# Born charges in a doped crystal: limits and scaling

**Conventions.** Use SI units, time dependence $e^{-i\omega t}$ and electron charge $-e$; $m$ is the bare electron mass and $\Omega$ the cell volume. At zero macroscopic electric field, sublattice velocities $V_\kappa$ drive the current $J_a=(e/\Omega)\sum_{\kappa b} Z_{\kappa,ab}V_{\kappa,b}$. The Drude weight $D$ is defined by $\sigma_{ab}=iD_{ab}/(\pi\omega)$.

## The sum rule

Move all sublattices together with velocity $V$.

**Predict:** what do the electrons feel in the comoving frame?

They feel the inertial force $-m\dot V$, equivalent to a field $E=m\dot V/e=-i\omega mV/e$. The cell is neutral, so the current is the same in both frames. Inserting $J=\sigma E$ gives

$$\sum_\kappa Z_{\kappa,ab}=\frac{\Omega m}{\pi e^2}D_{ab}.$$

The premises are $\omega\gg qv_F$, $\omega\gg1/\tau$, $\hbar\omega$ far below interband energies, and neglect of the interband part of $\sigma$. An insulator has $D=0$, so its sum vanishes.

## Dimensional analysis

The right side is dimensionless. For one isotropic parabolic band, $D=\pi e^2n/m^*$, and the sum is

$$Z_\Sigma=Z_0\,f\!\left(\omega\tau,\;s,\;\omega/\omega_b\right),\qquad Z_0=n\Omega\frac{m}{m^*},\quad s=\frac{qv_F}{\omega},$$

with $f\to1$ when $\omega\tau\gg1$, $s\ll1$ and $\omega\ll\omega_b$. The scale $\omega_b$ is found below. Now vary one argument at a time.

## Scattering

Let the scatterers move with the lattice, so that $\sigma=(D/\pi)/(1/\tau-i\omega)$. Then

$$f=\frac{1}{1+i/(\omega\tau)}\simeq\begin{cases}1-i/(\omega\tau)-1/(\omega\tau)^2,&\omega\tau\gg1\\-i\omega\tau+(\omega\tau)^2,&\omega\tau\ll1.\end{cases}$$

## Wavelength

**Predict:** does a small $q$ raise or lower $f$?

Take a collisionless model at zero temperature with motion along $q$, keeping the inertial force and dropping strain-induced forces. Electrons with velocity $v_F\mu$ along $q$ see the frequency $\omega-qv_F\mu$, so the Boltzmann equation gives

$$f=\frac32\int_{-1}^{1}\frac{\mu^2\,d\mu}{1-s\mu}\simeq\begin{cases}1+\tfrac35s^2,&s\ll1\\-3/s^2-3\pi i/(2s^3),&s\gg1,\end{cases}$$

with $\omega\to\omega+i0$. A small $q$ raises it.

In the adiabatic limit, $\omega\to0$ at fixed $q$, the same response gives the electronic permittivity

$$\epsilon=\epsilon_\infty+\frac{3ne^2}{\epsilon_0m^*q^2v_F^2}.$$

A longitudinal polarisation $P$ of fixed amplitude creates $E=-P/(\epsilon_0\epsilon)$, which vanishes as $q^2$: the macroscopic field is screened out.

## Interband polarisation

Bound electrons add $-i\omega\epsilon_0(\epsilon_\infty-1)$ to $\sigma$. Hence

$$f\simeq1-\frac{\omega^2}{\omega_b^2},\qquad \omega_b^2=\frac{ne^2}{m^*\epsilon_0(\epsilon_\infty-1)}.$$

## Electron-doped SrTiO₃

Compiled values are $a=$ 3.905 Å (Zhang 2017) and $\epsilon_\infty=$ 5.2 (Pishtshev 2010); the latter is assumed unchanged by doping. Take 0.02 electrons per cell, $\hbar\omega=$ 50 meV and $q=$ 0.1 nm⁻¹. The one-band model assumes $m^*/m=$ 2 and $\tau=$ 100 fs. It gives $Z_0=$ 0.0100.

| Crossover | Energy (meV) | Leading correction to $f$ |
|---|---|---|
| $\omega=1/\tau$ | 6.58 | $-i\,\times$ 0.132 |
| $\omega=qv_F$ | 8.19 | $+$0.0161 |
| $\omega=\omega_b$ | 235 | $-$0.0453 |

The drive lies between the two lower scales and $\hbar\omega_b$. The scattering term is the largest correction in magnitude.

The scattering and interband corrections cross at 71.3 meV, with scattering the largest of the three below this energy and the interband term the largest above it. The curves show the magnitudes of the leading corrections against drive energy, at fixed doping of 0.02 electrons per cell, $q=$ 0.1 nm⁻¹, $\tau=$ 100 fs, $m^*/m=$ 2 and $\epsilon_\infty=$ 5.2.

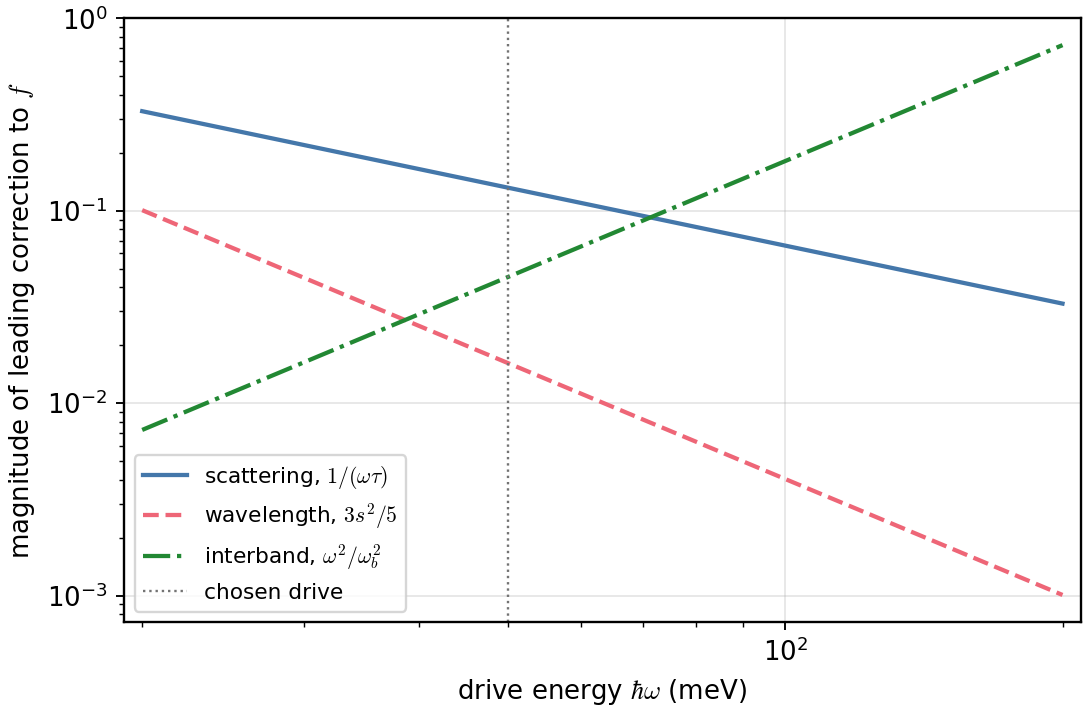

**Predict:** what happens on dilution at fixed $m^*$, $\tau$, $\omega$ and $q$?

$Z_0\propto n$, $qv_F\propto n^{1/3}$ and $\omega_b\propto n^{1/2}$. The free-carrier and bound terms become equal in magnitude at 9.07 × 10⁻⁴ electrons per cell; below that doping the bound term is larger, and $Z_\Sigma$ approaches the insulator's $-\Omega m\epsilon_0(\epsilon_\infty-1)\omega^2/e^2$, which vanishes as $\omega\to0$.